# Corresponding orbitals and Löwdin's pairing theorem

## Problem and conventions

Let $\varphi_1,\dots,\varphi_m$ and $\chi_1,\dots,\chi_n$ be two sets of spatial orbitals in the same Hilbert space. Each set is orthonormal, and the sets are labelled so that $m\ge n\ge 1$. The inner product is antilinear in its first argument. The overlaps between the sets form the $m\times n$ matrix

$$S_{pq}=\langle\varphi_p|\chi_q\rangle .$$

The orthogonal projectors on the two sets are

$$P=\sum_{p=1}^{m}|\varphi_p\rangle\langle\varphi_p|,\qquad Q=\sum_{q=1}^{n}|\chi_q\rangle\langle\chi_q| ,$$

and $W$ denotes the space spanned by both sets together.

Two kinds of determinant occur. For $m=n$, $A$ and $B$ are the normalised Slater determinants of the $\varphi_p$ and of the $\chi_q$. Every electron in both carries the same spin function, so the spin factor of $\langle A|B\rangle$ is 1.

For any $m\ge n$, $\Psi$ is the unrestricted determinant with the $\varphi_p$ as its $\alpha$ orbitals and the $\chi_q$ as its $\beta$ orbitals. The one-particle density operator of a determinant of orthonormal spin orbitals is the projector on those spin orbitals, here $P\otimes|\alpha\rangle\langle\alpha|+Q\otimes|\beta\rangle\langle\beta|$. The trace over spin gives

$$\rho=P+Q .$$

The natural orbitals of $\Psi$ are the eigenfunctions of $\rho$, and their occupations are its eigenvalues.

**To be proved.**

**(a) Pairing.** There are unitary matrices $U$, of order $m$, and $V$, of order $n$, such that the *corresponding orbitals*

$$a_i=\sum_{p}\varphi_pU_{pi},\qquad b_j=\sum_{q}\chi_qV_{qj} \tag{1}$$

satisfy, for $i=1,\dots,m$ and $j=1,\dots,n$,

$$\langle a_i|b_j\rangle=d_j\,\delta_{ij},\qquad 1\ge d_1\ge\dots\ge d_n\ge 0 . \tag{2}$$

In matrix form this is the singular value decomposition $S=U\mathbf d\,V^\dagger$, where $\mathbf d$ is the $m\times n$ matrix with entries $d_j\delta_{ij}$.

**(b) Overlap of determinants.** For $m=n$,

$$|\langle A|B\rangle|=\prod_{i=1}^{n}d_i . \tag{3}$$

**(c) Natural orbitals.** Each pair with $d_i<1$ gives two normalised natural orbitals,

$$u_i=\frac{a_i+b_i}{\sqrt{2(1+d_i)}},\qquad v_i=\frac{a_i-b_i}{\sqrt{2(1-d_i)}}, \tag{4}$$

with occupations $1+d_i$ and $1-d_i$. A pair with $d_i=1$ gives the single orbital $a_i=b_i$, with occupation 2. The $m-n$ unpaired orbitals $a_{n+1},\dots,a_m$ have occupation 1, and every function orthogonal to $W$ has occupation 0.

## First derivation: factorising the overlap matrix

This route constructs $U$ and $V$ from $S$ and then evaluates the determinant overlap and the density in the new orbitals.

### Step 1. The mixing of the second set

The $n\times n$ matrix $S^\dagger S$ is Hermitian. For any column $y$,

$$y^\dagger S^\dagger S\,y=\|Sy\|^2\ge 0,$$

so its eigenvalues are non-negative. Write them as $d_1^2\ge\dots\ge d_n^2$ with $d_j\ge0$. By the spectral theorem there are orthonormal eigenvectors $V_1,\dots,V_n$, which are the columns of a unitary matrix $V$:

$$V_i^\dagger S^\dagger S\,V_j=d_j^2\,\delta_{ij}. \tag{5}$$

Let $r$ be the number of nonzero $d_j$.

### Step 2. The mixing of the first set

For $j\le r$ define the columns $U_j=SV_j/d_j$, each of length $m$. By (5),

$$U_i^\dagger U_j=\frac{d_j^2\,\delta_{ij}}{d_id_j}=\delta_{ij}.$$

Complete these $r$ columns to an orthonormal basis of $\mathbb C^m$. The $m$ columns then form a unitary matrix $U$.

For $r<j\le n$, equation (5) gives $\|SV_j\|^2=0$, so $SV_j=0$. The relation $SV_j=d_jU_j$ therefore holds for every $j\le n$, whether $d_j$ vanishes or not. Multiplying it by $U_i^\dagger$ gives

$$U^\dagger SV=\mathbf d,\qquad S=U\mathbf d\,V^\dagger . \tag{6}$$

### Step 3. The paired orbitals and the bound

Define $a_i$ and $b_j$ by (1). The original sets are orthonormal, so

$$\langle a_i|a_j\rangle=(U^\dagger U)_{ij}=\delta_{ij},\qquad \langle b_i|b_j\rangle=(V^\dagger V)_{ij}=\delta_{ij}.$$

Between the sets, by (6),

$$\langle a_i|b_j\rangle=\sum_{p,q}U_{pi}^*\,S_{pq}\,V_{qj}=d_j\,\delta_{ij}.$$

In particular, each $a_i$ with $i>n$ is orthogonal to the whole second set. Since $d_i$ is real, the sum and difference within a pair have the squared norms

$$\|a_i\pm b_i\|^2=2(1\pm d_i). \tag{7}$$

A squared norm is non-negative, so the lower sign gives $d_i\le1$. It also shows that $d_i=1$ is equivalent to $a_i=b_i$. This proves (a).

### Step 4. The overlap of the determinants

Let $m=n$. With the common spin factor left out, the determinants are sums over the permutations $\pi$ and $\sigma$ of $n$ objects:

$$A=\frac1{\sqrt{n!}}\sum_\pi \operatorname{sgn}\pi\prod_{k}\varphi_{\pi(k)}(\mathbf r_k),\qquad B=\frac1{\sqrt{n!}}\sum_\sigma \operatorname{sgn}\sigma\prod_{k}\chi_{\sigma(k)}(\mathbf r_k).$$

Integration over each electron coordinate yields one element of $S$:

$$\langle A|B\rangle=\frac1{n!}\sum_{\pi,\sigma}\operatorname{sgn}\pi\,\operatorname{sgn}\sigma\prod_k S_{\pi(k)\,\sigma(k)} .$$

Put $\tau=\sigma\circ\pi^{-1}$ and $p=\pi(k)$. The product becomes $\prod_pS_{p\,\tau(p)}$, and the two signs combine to $\operatorname{sgn}\tau$. Each $\tau$ arises from $n!$ pairs $(\pi,\sigma)$, which cancels the prefactor:

$$\langle A|B\rangle=\sum_\tau\operatorname{sgn}\tau\prod_pS_{p\,\tau(p)}=\det S .$$

The product rule for determinants, applied to (6), gives

$$\langle A|B\rangle=\det U\,(\det V)^*\prod_{i=1}^n d_i .$$

The determinant of a unitary matrix has modulus 1, and (b) follows.

### Step 5. The natural orbitals

Because $UU^\dagger$ and $VV^\dagger$ are unit matrices, the mixings (1) leave $P$ and $Q$ unchanged:

$$\rho=\sum_{i=1}^m|a_i\rangle\langle a_i|+\sum_{j=1}^n|b_j\rangle\langle b_j| .$$

For $i\le n$, the pairing relation (2) gives

$$\rho\,a_i=a_i+d_ib_i,\qquad \rho\,b_i=b_i+d_ia_i .$$

Adding and subtracting,

$$\rho\,(a_i\pm b_i)=(1\pm d_i)(a_i\pm b_i).$$

For $d_i<1$, division by the norms from (7) gives the orbitals (4). They are orthogonal to each other, since

$$\langle a_i+b_i|a_i-b_i\rangle=1-d_i+d_i-1=0,$$

and orbitals from different pairs are orthogonal by (2). For $d_i=1$ the difference vanishes and $\rho\,a_i=2a_i$. For $i>n$, $Qa_i=0$ and hence $\rho\,a_i=a_i$.

These eigenfunctions span $W$, because every $a_i$ and $b_j$ is a combination of them. Both projectors annihilate any function orthogonal to $W$. This proves (c). The occupations add up to $2n+(m-n)=m+n$, the number of electrons in $\Psi$.

## Second derivation: the algebra of two projectors

This route finds the natural orbitals first and builds the pairs from them. It uses no result of the first derivation.

### Step 1. Two anticommuting operators

Both projectors map $W$ into itself. Work in $W$, write $1$ for its identity operator, and define the Hermitian operators

$$K=P+Q-1=\rho-1,\qquad D=P-Q .$$

Multiplying out, with the order of the factors kept,

$$K^2+D^2=1+2(P^2-P)+2(Q^2-Q),$$

$$KD+DK=2(P^2-P)-2(Q^2-Q). \tag{8}$$

For projectors $P^2=P$ and $Q^2=Q$, so

$$K^2+D^2=1,\qquad KD=-DK . \tag{9}$$

The projectors are recovered from

$$P=\tfrac12(1+K+D),\qquad Q=\tfrac12(1+K-D). \tag{10}$$

### Step 2. The eigenvalues with $|k|<1$ are symmetric about 0

By the spectral theorem, $W$ is the orthogonal sum of the eigenspaces of $K$. Let $K\psi=k\psi$ with $\|\psi\|=1$. The two relations (9) give

$$\|D\psi\|^2=\langle\psi|D^2|\psi\rangle=1-k^2,\qquad K(D\psi)=-k\,(D\psi). \tag{11}$$

The first shows that $-1\le k\le1$. The second shows that $D$ maps the eigenspace of $k$ into that of $-k$. For $|k|<1$ this map is invertible, because applying $D$ twice multiplies by the nonzero number $1-k^2$. The two eigenspaces then have the same dimension.

### Step 3. The eigenvalues with $0<|k|<1$

Choose orthonormal eigenvectors $u_i$ for all eigenvalues strictly between 0 and 1, and call these eigenvalues $d_i$. Define

$$s_i=\sqrt{1-d_i^2},\qquad v_i=\frac{Du_i}{s_i}.$$

By (9) and (11),

$$Kv_i=-d_iv_i,\qquad Dv_i=s_iu_i,\qquad \langle v_i|v_j\rangle=\frac{\langle u_i|D^2|u_j\rangle}{s_is_j}=\delta_{ij}.$$

Each $v_i$ is orthogonal to each $u_j$, since their eigenvalues have opposite signs. By Step 2 the $v_i$ span all eigenspaces with $-1<k<0$.

The planes spanned by $(u_i,v_i)$ are thus mutually orthogonal, and $K$ and $D$ map each plane into itself. In the basis $(u_i,v_i)$,

$$K=\begin{pmatrix}d_i&0\\0&-d_i\end{pmatrix},\qquad D=\begin{pmatrix}0&s_i\\s_i&0\end{pmatrix},$$

and (10) gives

$$P=\frac12\begin{pmatrix}1+d_i&s_i\\s_i&1-d_i\end{pmatrix},\qquad Q=\frac12\begin{pmatrix}1+d_i&-s_i\\-s_i&1-d_i\end{pmatrix}.$$

Introduce

$$\mu_i=\sqrt{\frac{1+d_i}2},\qquad \nu_i=\sqrt{\frac{1-d_i}2},$$

for which $\mu_i^2+\nu_i^2=1$ and $2\mu_i\nu_i=s_i$. Within the plane, $P=|a_i\rangle\langle a_i|$ and $Q=|b_i\rangle\langle b_i|$, with the unit vectors

$$a_i=\mu_iu_i+\nu_iv_i,\qquad b_i=\mu_iu_i-\nu_iv_i . \tag{12}$$

Their overlap is

$$\langle a_i|b_i\rangle=\mu_i^2-\nu_i^2=d_i .$$

### Step 4. The eigenvalues $1$, $-1$ and $0$

**For $k=1$**, equation (11) gives $D\psi=0$, and (10) gives $P\psi=Q\psi=\psi$. Each vector of an orthonormal basis of this eigenspace is taken as a pair $a_i=b_i$ with $d_i=1$.

**For $k=-1$**, again $D\psi=0$, but now $P\psi=Q\psi=0$. Such a vector lies in $W$ and is orthogonal to both sets that span $W$, so it vanishes. This eigenvalue does not occur.

**For $k=0$**, the operator $D$ maps the eigenspace into itself and satisfies $D^2=1$ there. Choose an orthonormal basis in which $D$ is diagonal. By (10), a vector with $D=+1$ has $P\psi=\psi$ and $Q\psi=0$, while a vector with $D=-1$ has $P\psi=0$ and $Q\psi=\psi$. Let there be $m_0$ vectors of the first kind and $n_0$ of the second.

### Step 5. Counting and assembling the pairs

Let $r$ be the number of positive eigenvalues of $K$, counted with multiplicity and numbered in descending order. Each has supplied one vector $a_i$ to the range of $P$ and one vector $b_i$ to the range of $Q$. Steps 3 and 4 have exhausted $W$, so the ranks of the projectors are

$$m=r+m_0,\qquad n=r+n_0 .$$

Hence $m_0-n_0=m-n\ge0$. Take the $n_0$ vectors of the second kind as $b_{r+1},\dots,b_n$ and the $m_0$ vectors of the first kind as $a_{r+1},\dots,a_m$. This adds $n_0$ pairs with $d_i=0$ and leaves $m-n$ orbitals unpaired.

Vectors with different indices lie in mutually orthogonal subspaces, so (2) holds. The $a_i$ and the $\varphi_p$ are two orthonormal bases of the range of $P$, and the $b_j$ and the $\chi_q$ are two orthonormal bases of the range of $Q$. The matrices

$$U_{pi}=\langle\varphi_p|a_i\rangle,\qquad V_{qj}=\langle\chi_q|b_j\rangle$$

are therefore unitary and satisfy (1). Inserting (1) in (2) gives $U^\dagger SV=\mathbf d$. This proves (a), with the singular value decomposition as a consequence.

Since $\rho=1+K$, the vectors $u_i$ and $v_i$ are natural orbitals with occupations $1+d_i$ and $1-d_i$. Solving (12) for them gives

$$u_i=\frac{a_i+b_i}{2\mu_i},\qquad v_i=\frac{a_i-b_i}{2\nu_i},$$

which is (4). The eigenspace $k=1$ has occupation 2. The eigenspace $k=0$ has occupation 1, and it contains the unpaired orbitals and the combinations (4) of the pairs with $d_i=0$. On functions orthogonal to $W$, $\rho$ vanishes. This proves (c).

### Step 6. The overlap from occupation numbers

Let $m=n$. Let $c^\dagger(\psi)$ create an electron of the common spin in the orbital $\psi$, and let $c(\psi)$ be its adjoint. The creation operators are linear in $\psi$, anticommute among themselves and obey

$$c(\psi)\,c^\dagger(\psi')+c^\dagger(\psi')\,c(\psi)=\langle\psi|\psi'\rangle .$$

With the vacuum $|0\rangle$, the first determinant is $|A\rangle=c^\dagger(\varphi_1)\cdots c^\dagger(\varphi_n)|0\rangle$. Since $U$ is unitary, the operator that counts electrons in the range of $P$ has the two forms

$$N_P=\sum_pc^\dagger(\varphi_p)\,c(\varphi_p)=\sum_ic^\dagger(a_i)\,c(a_i).$$

Extend the $a_i$ to an orthonormal basis of $W$. Among the $n$-electron occupation-number states of this basis, a single one has $N_P=n$, namely

$$|A'\rangle=c^\dagger(a_1)\cdots c^\dagger(a_n)|0\rangle .$$

The state $|A\rangle$ is normalised, has $n$ electrons and has $N_P=n$, so it equals $|A'\rangle$ up to a phase. In the same way $|B\rangle$ equals $|B'\rangle=c^\dagger(b_1)\cdots c^\dagger(b_n)|0\rangle$ up to a phase.

Now split each $b_i$ into parts inside and outside the range of $P$:

$$b_i=d_ia_i+s_iw_i,\qquad Pw_i=0 .$$

For $0<d_i<1$, equation (12) gives $w_i=\nu_iu_i-\mu_iv_i$. For $d_i=0$, $s_i=1$ and $w_i=b_i$. For $d_i=1$ the second term is absent. Then

$$|B'\rangle=\prod_{i=1}^n\left[d_i\,c^\dagger(a_i)+s_i\,c^\dagger(w_i)\right]|0\rangle ,$$

with the factors in order of increasing $i$.

Each $c^\dagger(w_i)$ anticommutes with every $c(a_j)$ and with every creation operator. In $\langle A'|B'\rangle$ it can be moved to the far left, where $\langle0|c^\dagger(w_i)=0$. The one surviving term takes $d_i\,c^\dagger(a_i)$ from every bracket, so $\langle A'|B'\rangle=\prod_id_i$. This proves (b).

## Both routes applied to a model silyl radical

Take a model of the valence shell of $\mathrm{SiH_3}$, as a radical of a silane process plasma, with $m=4$ and $n=3$. Assume seven orthonormal basis functions: a dangling hybrid $z$, three silicon bond hybrids $f_k$ and three hydrogen functions $h_k$. The $\alpha$ set is

$$\varphi_k=\cos\theta_\alpha\,f_k+\sin\theta_\alpha\,h_k\quad(k=1,2,3),\qquad \varphi_4=z .$$

For the $\beta$ set, start from the bond orbitals $g_k=\cos\theta_\beta\,f_k+\sin\theta_\beta\,h_k$. Rotate their symmetric combination $G=(g_1+g_2+g_3)/\sqrt3$ towards $z$ through an angle $\eta$:

$$\chi_k=g_k+\frac{(\cos\eta-1)\,G+\sin\eta\;z}{\sqrt3}.$$

A rotation preserves inner products, so this set is orthonormal. The assumed angles, in radians, are $\theta_\alpha$ = 0.6, $\theta_\beta$ = 0.9 and $\eta$ = 0.4. All numbers below belong to this model.

**By the first route.** With $\Delta=\theta_\beta-\theta_\alpha$ and $k,l=1,2,3$,

$$S_{kl}=\cos\Delta\left(\delta_{kl}+\frac{\cos\eta-1}{3}\right),\qquad S_{4l}=\frac{\sin\eta}{\sqrt3}.$$

The upper block has diagonal elements 0.9302 and off-diagonal elements -0.0251, and each element of the last row is 0.2248. If $J$ is the $3\times3$ matrix of ones,

$$S^\dagger S=\cos^2\!\Delta\;1+\tfrac13\sin^2\!\Delta\,\sin^2\!\eta\;J .$$

The eigenvalues of $J$ are 3, for the symmetric vector, and 0 twice. Therefore

$$d_1=\sqrt{1-\sin^2\!\Delta\,\cos^2\!\eta},\qquad d_2=d_3=\cos\Delta ,$$

which gives $d_1$ = 0.96224 and $d_2=d_3$ = 0.95534. With $\Phi=(\varphi_1+\varphi_2+\varphi_3)/\sqrt3$, the first pair and the unpaired orbital are

$$b_1=\cos\eta\;G+\sin\eta\;z,\qquad a_1=\frac{\cos\Delta\cos\eta\;\Phi+\sin\eta\;z}{d_1},$$

$$a_4=\frac{\cos\Delta\cos\eta\;z-\sin\eta\;\Phi}{d_1}.$$

The dangling hybrid has the weight $|\langle z|a_4\rangle|^2$ = 0.836 in the unpaired orbital.

The figure compares the occupations $1+d_i$ of the $u_i$ with the occupations $1-d_i$ of their partners $v_i$ as $\theta_\beta$ runs from $\theta_\alpha$ to $\theta_\alpha+\pi/2$, with $\theta_\alpha$ = 0.6 and $\eta$ = 0.4 held fixed. The two occupations of each pair start at 2 and 0 and remain mirror images about 1, the constant occupation of $a_4$, which is not drawn. At $\Delta=\pi/2$ the second and third pairs have zero overlap and their curves meet at 1, while the first pair keeps the overlap $d_1=\sin\eta$ = 0.389.

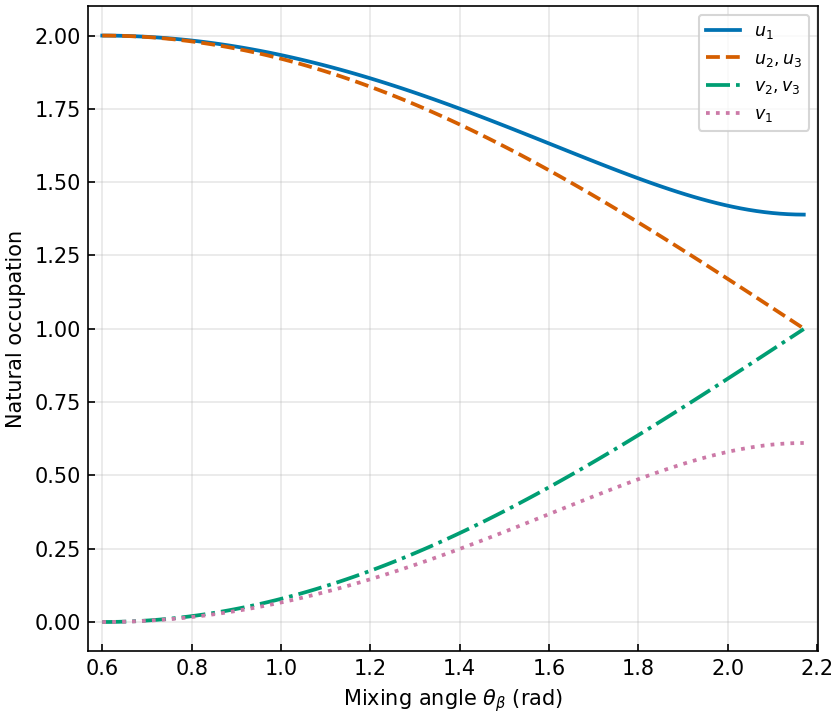

**By the second route.** Write $P+Q$ as a $7\times7$ matrix in the basis $z,f_k,h_k$ and diagonalise it numerically, without forming $S$. The two sets of occupations agree:

| Natural orbital | Formula | From the singular values of $S$ | Eigenvalue of $P+Q$ |
|---|---|---|---|
| $u_1$ | $1+d_1$ | 1.96224 | 1.96224 |
| $u_2,\ u_3$ | $1+d_2$ | 1.95534 | 1.95534 |
| $a_4$ | $1$ | 1 | 1.00000 |
| $v_1$ | $1-d_1$ | 0.03776 | 0.03776 |
| $v_2,\ v_3$ | $1-d_2$ | 0.04466 | 0.04466 |

**Overlap of determinants.** Equation (3) needs sets of equal size, so one $\alpha$ orbital must be removed before comparison with the determinant $B$ of the three $\chi_k$.

Removing $a_4$ leaves the determinant of $a_1,a_2,a_3$. Its overlap with $B$ has modulus $d_1d_2d_3$ = 0.8782.

Removing $z$ leaves the determinant of $\varphi_1,\varphi_2,\varphi_3$. The overlap matrix is then the upper block of $S$, with singular values $\cos\Delta$, $\cos\Delta$ and $\cos\Delta\cos\eta$. The overlap has modulus $\cos^3\!\Delta\,\cos\eta$ = 0.8031.

## What each route assumes

**Premises common to both.** The two sets are finite, lie in one Hilbert space and are each orthonormal. Part (b) requires $m=n$ and a common spin function. Part (c) requires a single determinant whose spin orbitals each have pure $\alpha$ or pure $\beta$ spin, which gives $\rho=P+Q$. Neither route uses a Hamiltonian, the Hartree–Fock equations, spatial symmetry or real orbitals.

**The first route** takes the matrix $S$ as its input.

- It uses the spectral theorem for the $n\times n$ matrix $S^\dagger S$, the completion of an orthonormal set to a basis, and the permutation expansion and product rule of determinants.
- Its Steps 1 and 2 hold for any complex $m\times n$ matrix with $m\ge n$. Orthonormality enters in Step 3, and the bound $d_i\le1$ rests on it: doubling every $\varphi_p$ would double $S$ and every $d_i$.
- The underlying basis functions need not be orthogonal. If they have the overlap matrix $\Omega$ and the two sets have coefficient matrices $C_\alpha$ and $C_\beta$, then $S=C_\alpha^\dagger\Omega C_\beta$. The premise is that $C_\alpha^\dagger\Omega C_\alpha$ and $C_\beta^\dagger\Omega C_\beta$ are unit matrices.
- It divides by $d_j$ to obtain $U_j$, so the pairs with $d_j=0$ need the separate argument of Step 2.

**The second route** takes the operators $P$ and $Q$ as its input.

- It uses the spectral theorem on $W$, whose dimension is at most $m+n$, and, for part (b), the fermion anticommutation relations.
- Its central premise is that $P$ and $Q$ are Hermitian and idempotent. Adding and subtracting the two identities (8) shows that the relations (9) are equivalent to $P^2=P$ together with $Q^2=Q$. The symmetry about 1 of the occupations strictly between 0 and 2 is derived from these relations.
- It makes no reference to the individual orbitals $\varphi_p$ and $\chi_q$ until Step 5. The $d_i$ are therefore properties of the two subspaces and are unchanged by any unitary mixing within either set.
- It divides by $s_i=\sqrt{1-d_i^2}$ to obtain $v_i$, and it distinguishes $u_i$ from $v_i$ by the sign of their eigenvalues. The cases $d_i=1$ and $d_i=0$ therefore need the separate arguments of Step 4.

Both routes end at $U^\dagger SV=\mathbf d$, which implies $S^\dagger S=V\mathbf d^\dagger\mathbf d\,V^\dagger$. The $d_i^2$ of either route are thus the eigenvalues of the same matrix, and the two routes give the same $d_i$. If a positive $d_i$ is nondegenerate, $V_i$ is fixed up to a phase and $U_i=SV_i/d_i$ follows, so the two routes also give the same pair $a_i,b_i$ up to one common phase.